# The Tasaki–Crooks and Jarzynski relations from unitarity and microreversibility

**What is assumed.** The system has a finite-dimensional Hilbert space and a Hermitian Hamiltonian $H(t)$, prescribed and piecewise continuous for $0\le t\le\tau$. Write $H_0=H(0)$ and $H_\tau=H(\tau)$. Three premises define the forward process.

1. The initial state is the Gibbs state $\rho_0=e^{-\beta H_0}/Z_0$, with $\beta=1/k_BT>0$ and $Z_0=\mathrm{Tr}\,e^{-\beta H_0}$.
2. The system is closed between $t=0$ and $t=\tau$.
3. The energy is measured projectively at both times. The work $W$ done on the system is the second result minus the first.

The spectral decompositions are

$$H_0=\sum_n E_n\Pi_n,\qquad H_\tau=\sum_m E'_m\Pi'_m ,$$

where the projectors have ranks $d_n$ and $d'_m$, so degenerate levels are allowed.

**What $\Delta F$ refers to.** With $Z_\tau=\mathrm{Tr}\,e^{-\beta H_\tau}$, define

$$\Delta F=-\frac1\beta\ln\frac{Z_\tau}{Z_0}.\tag{1}$$

This compares the Gibbs states of the two end Hamiltonians at the same $\beta$. No premise requires the state reached at $t=\tau$ to be a Gibbs state.

**Why the evolution is unitary.** The time-evolution operator is the continuous solution of

$$i\hbar\,\dot U(t)=H(t)U(t),\qquad U(0)=1.\tag{2}$$

Hermiticity gives $\frac{d}{dt}(U^\dagger U)=\frac{i}{\hbar}U^\dagger(H-H)U=0$, so $U^\dagger U=1$. In finite dimension this implies $UU^\dagger=1$ as well. From here on, $U$ without an argument means $U(\tau)$.

**How two measurements give one probability.** The first measurement, with result $E_n$, leaves the unnormalised state $\Pi_n\rho_0\Pi_n$, whose trace is the probability of that result. The Gibbs state is proportional to the identity on each eigenspace, so

$$\Pi_n\rho_0\Pi_n=\frac{e^{-\beta E_n}}{Z_0}\,\Pi_n .$$

Evolving this state and applying the Born rule to the second measurement gives the joint probability

$$p_F(m,n)=\frac{e^{-\beta E_n}}{Z_0}M_{mn},\qquad M_{mn}=\mathrm{Tr}\big[\Pi'_mU\Pi_nU^\dagger\big].\tag{3}$$

The weight $M_{mn}$ equals $\mathrm{Tr}[BB^\dagger]$ with $B=\Pi'_mU\Pi_n$, so it is real and non-negative. Completeness of the projectors and unitarity give two sum rules,

$$\sum_m M_{mn}=d_n,\qquad \sum_n M_{mn}=d'_m .\tag{4}$$

The first one normalises $p_F$. Several pairs of levels may yield the same work, and the probability of the value $W$ collects them:

$$P_F(W)=\sum_{E'_m-E_n=W}p_F(m,n).\tag{5}$$

Angle brackets denote averages over this discrete distribution.

**Why the mean work is the change in mean energy.** Summing (3) over $m$ gives $\mathrm{Tr}[\Pi_n\rho_0]$. Summing it over $n$ gives $\mathrm{Tr}[\Pi'_mU\rho_0U^\dagger]$, because $\sum_n\Pi_n\rho_0\Pi_n=\rho_0$. Therefore

$$\langle W\rangle=\mathrm{Tr}\big[H_\tau U\rho_0U^\dagger\big]-\mathrm{Tr}\big[H_0\rho_0\big].\tag{6}$$

**What is reversed in the reverse process.** Let $\Theta$ be a time-independent antiunitary operator, such as time reversal. It satisfies $\Theta i=-i\Theta$ and $\langle\Theta\phi|\Theta\psi\rangle=\langle\phi|\psi\rangle^*$. The reverse process is driven by

$$H_R(t)=\Theta H(\tau-t)\Theta^{-1}.\tag{7}$$

If $\Theta$ commutes with every $H(t)$, this is the original protocol run backward. Otherwise (7) also prescribes a change in the Hamiltonian, for instance the sign reversal of a magnetic field.

Since $\Theta$ maps orthonormal bases to orthonormal bases and leaves real numbers unchanged, $H_R(0)$ has the levels $E'_m$ with projectors $\Theta\Pi'_m\Theta^{-1}$. Likewise $H_R(\tau)$ has the levels $E_n$ with projectors $\Theta\Pi_n\Theta^{-1}$. The reverse process starts from a newly prepared Gibbs state $e^{-\beta H_R(0)}/Z_\tau$ at the same $\beta$, and it obeys premises 2 and 3.

**Where microreversibility comes from.** Consider the linear operator

$$V(t)=\Theta\,U(\tau-t)\,U^\dagger\,\Theta^{-1}.$$

In $i\hbar\dot V$ two signs change: one when $i$ passes through $\Theta$, and one from differentiating the argument $\tau-t$. They cancel, and (2) gives

$$i\hbar\,\dot V(t)=\Theta H(\tau-t)U(\tau-t)U^\dagger\Theta^{-1}=H_R(t)V(t).$$

Also $V(0)=\Theta UU^\dagger\Theta^{-1}=1$. The solution of this linear initial-value problem is unique, so $V(t)$ is the evolution operator of the reverse process. At $t=\tau$ it becomes

$$U_R=\Theta\,U^\dagger\,\Theta^{-1}.\tag{8}$$

This is microreversibility. Taking the inverse gives $U_R^\dagger=\Theta U\Theta^{-1}$.

**How an antiunitary operator leaves a trace.** For a linear operator $A$, evaluate the trace of $\Theta A\Theta^{-1}$ in the orthonormal basis $|\Theta k\rangle$:

$$\mathrm{Tr}\big[\Theta A\Theta^{-1}\big]=\sum_k\langle\Theta k|\Theta Ak\rangle=\sum_k\langle k|Ak\rangle^*=(\mathrm{Tr}\,A)^* .$$

The weight of the reverse transition from $E'_m$ to $E_n$ is then, by (8),

$$M^R_{nm}=\mathrm{Tr}\big[(\Theta\Pi_n\Theta^{-1})U_R(\Theta\Pi'_m\Theta^{-1})U_R^\dagger\big]=\big(\mathrm{Tr}\big[\Pi_nU^\dagger\Pi'_mU\big]\big)^*=M_{mn}.\tag{9}$$

The last step uses the cyclic property of the trace for linear operators and the reality of $M_{mn}$.

**Why the dynamics cancels.** The argument that led to (3) gives the reverse joint probability $p_R(n,m)=e^{-\beta E'_m}M^R_{nm}/Z_\tau$. By (9) the two processes share the same weight, and with (1),

$$p_F(m,n)=\frac{Z_\tau}{Z_0}\,e^{\beta(E'_m-E_n)}\,p_R(n,m)=e^{\beta(E'_m-E_n-\Delta F)}\,p_R(n,m).$$

The exponential factor is the same for all pairs with $E'_m-E_n=W$, so it comes out of the sum (5). Each of these pairs has the work $E_n-E'_m=-W$ in the reverse process. The result is the **Tasaki–Crooks relation**,

$$\boxed{P_F(W)=e^{\beta(W-\Delta F)}\,P_R(-W)}\tag{10}$$

The two probabilities thus vanish together. Wherever they do not vanish, $P_F(W)/P_R(-W)=e^{\beta(W-\Delta F)}$. The premises put no limit on the speed or the strength of the driving.

**Which premise the Jarzynski equality needs.** Multiply (10) by $e^{-\beta W}$ and sum over $W$. Since $P_R$ is normalised, this gives the **Jarzynski equality**,

$$\boxed{\langle e^{-\beta W}\rangle=e^{-\beta\Delta F}}\tag{11}$$

It also follows without a reverse process. In the average over (3) the initial Boltzmann factor cancels, and the second sum rule in (4) does the rest:

$$\langle e^{-\beta W}\rangle=\frac1{Z_0}\sum_m e^{-\beta E'_m}\sum_nM_{mn}=\frac1{Z_0}\sum_m d'_m\,e^{-\beta E'_m}=\frac{Z_\tau}{Z_0}.$$

Given the Gibbs state and the two measurements, unitarity therefore suffices for (11). Microreversibility supplies the value-by-value statement (10).

**How the inequality follows, and when it is an equality.** Put $s=\beta(W-\Delta F)$, so that (11) reads $\langle e^{-s}\rangle=1$. The convex function $e^{-s}$ lies above its tangent $1-s$ and touches it at the single point $s=0$. Averaging gives $1\ge1-\langle s\rangle$, that is,

$$\boxed{\langle W\rangle\ge\Delta F}\tag{12}$$

Equality holds if and only if $W=\Delta F$ with probability one. Averaging the logarithm of the ratio in (10) identifies the excess as the relative entropy of the two work distributions:

$$\beta\big(\langle W\rangle-\Delta F\big)=\sum_WP_F(W)\ln\frac{P_F(W)}{P_R(-W)},\tag{13}$$

where the sum runs over values of nonzero probability.

**Why an absence of transitions is not enough for equality.** Suppose that the levels are nondegenerate and that the driving causes no transitions, so $M_{mn}=\delta_{mn}$. Each shift $E'_n-E_n$ then occurs as a work value with a nonzero Gibbs probability. Hence (12) is strict unless all levels shift by the same amount.

**What single runs may do.** If $\langle W\rangle>\Delta F$, some outcomes must have $W<\Delta F$. Otherwise $e^{-s}$ would be at most 1 for all outcomes and below 1 for some, contradicting $\langle e^{-s}\rangle=1$. For $\xi>0$, keep in this average the terms with $s\le-\beta\xi$. Each has $e^{-s}\ge e^{\beta\xi}$, so

$$\mathrm{Prob}\,(W\le\Delta F-\xi)\le e^{-\beta\xi}.\tag{14}$$

## Illustration: a short Ising chain under a field ramp

**The model.** Take an open transverse-field Ising chain of two spins,

$$H(t)=-J\,\sigma^z_1\sigma^z_2-h(t)\,(\sigma^x_1+\sigma^x_2),$$

with Pauli matrices $\sigma^a_j$ and the field $h$ in energy units. The assumed model parameters are a coupling $J$ = 1 meV and a ramp from $h_0$ = 0.2 meV to $h_\tau$ = 1.5 meV in a time $\tau$ = 0.5 ps. The initial temperature is 10 K. All numbers below are results of this model.

The ramp is a staircase. The energy is measured at $h_0$ and at $h_\tau$, and in between the field takes the six values $h_k=h_0+(h_\tau-h_0)(2k-1)/12$, $k=1,\dots,6$, each for a time $\tau/6$. With $H_k$ the Hamiltonian at $h_k$, equation (2) is solved by

$$U=S_6S_5\cdots S_1,\qquad S_k=e^{-iH_k\tau/6\hbar}.$$

**Whether the field must be flipped.** Let $K$ be complex conjugation in the $\sigma^z$ basis. Spin time reversal, $\Theta=(i\sigma^y_1)(i\sigma^y_2)K$, reverses every Pauli matrix and turns $h$ into $-h$. But $H(t)$ is real in this basis, so $\Theta=K$ is another admissible choice, and it leaves $h$ unchanged. By (9) both choices give the same $P_R$. We take $\Theta=K$, for which $U_R=S_1S_2\cdots S_6$. Each $S_k$ is symmetric, so $U_R$ is the transpose of $U$, as (8) requires.

**Which work values occur.** The parity $\sigma^x_1\sigma^x_2$ commutes with $H(t)$. Label states by the eigenvalues $\pm$ of $\sigma^x_1$ and $\sigma^x_2$. In the even basis $|{+}{+}\rangle,|{-}{-}\rangle$ and the odd basis $|{+}{-}\rangle,|{-}{+}\rangle$, the blocks of $H$ are

$$H_{\rm even}=\begin{pmatrix}-2h&-J\\-J&2h\end{pmatrix},\qquad H_{\rm odd}=\begin{pmatrix}0&-J\\-J&0\end{pmatrix}.$$

Their levels are $\pm\varepsilon$, with $\varepsilon=\sqrt{J^2+4h^2}$, and $\pm J$. Thus $Z=2\cosh\beta\varepsilon+2\cosh\beta J$. At the ends of the ramp $\varepsilon_0$ = 1.077 meV and $\varepsilon_\tau$ = 3.162 meV, and (1) gives $\Delta F$ = -1.526 meV.

The odd block does not depend on $h$, so both of its levels contribute to $W=0$. In the even block, (4) forces the upward and downward weights to share one value $q$, and the weight for staying on a branch is $1-q$. Equation (3) gives $q$ = 0.104. The table lists the five work values, with $P_F$ computed from $U$ and $P_R$ from $U_R$.

| Forward transition | $W$ (meV) | $P_F(W)$ | $P_R(-W)$ | $\ln[P_F(W)/P_R(-W)]$ | $\beta(W-\Delta F)$ |
|---|---|---|---|---|---|
| $\varepsilon_0\to-\varepsilon_\tau$ | -4.239 | 0.00410 | 0.0956 | -3.149 | -3.149 |
| $-\varepsilon_0\to-\varepsilon_\tau$ | -2.085 | 0.429 | 0.822 | -0.649 | -0.649 |
| $\pm J\to\pm J$ | 0 | 0.481 | 0.0819 | 1.771 | 1.771 |
| $\varepsilon_0\to\varepsilon_\tau$ | 2.085 | 0.0353 | 5.34 × 10⁻⁴ | 4.190 | 4.190 |
| $-\varepsilon_0\to\varepsilon_\tau$ | 4.239 | 0.0500 | 6.21 × 10⁻⁵ | 6.690 | 6.690 |

**What the numbers show.** The last two columns agree, as (10) states. Summing over the rows gives $\langle e^{-\beta W}\rangle$ = 5.874, and the partition functions give $e^{-\beta\Delta F}$ = 5.874, in accord with (11).

The first two rows have $W<\Delta F$ and a combined probability of 0.433. For the first row, the bound (14) with $\xi=\Delta F-W$ is 0.0429, above the actual probability 0.00410.

Weighting each work value by its probability gives

$$\langle W\rangle=\frac{2\sinh\beta\varepsilon_0}{Z_0}\,\big[\varepsilon_0-(1-2q)\,\varepsilon_\tau\big],$$

which is -0.627 meV and exceeds $\Delta F$ by 0.898 meV. Setting $q=0$ leaves an excess of 0.608 meV, because the four levels shift by unequal amounts. The transitions caused by the ramp contribute the remaining 0.290 meV.

A gap of at least 0.608 meV separates $\langle W\rangle$ from $\Delta F$ at every ramp time. The figure shows both against $\tau$, together with the mean work for $q=0$, for the six-step ramp from 0.2 meV to 1.5 meV at $J$ = 1 meV and $T$ = 10 K. Over the range shown, slowing the ramp removes most of the work due to transitions, but the part due to the unequal level shifts does not depend on $\tau$.

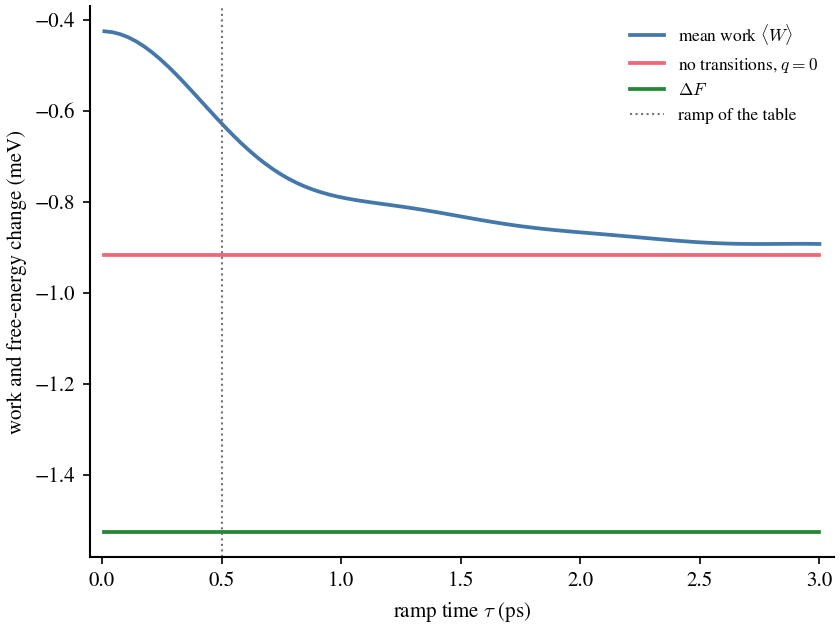

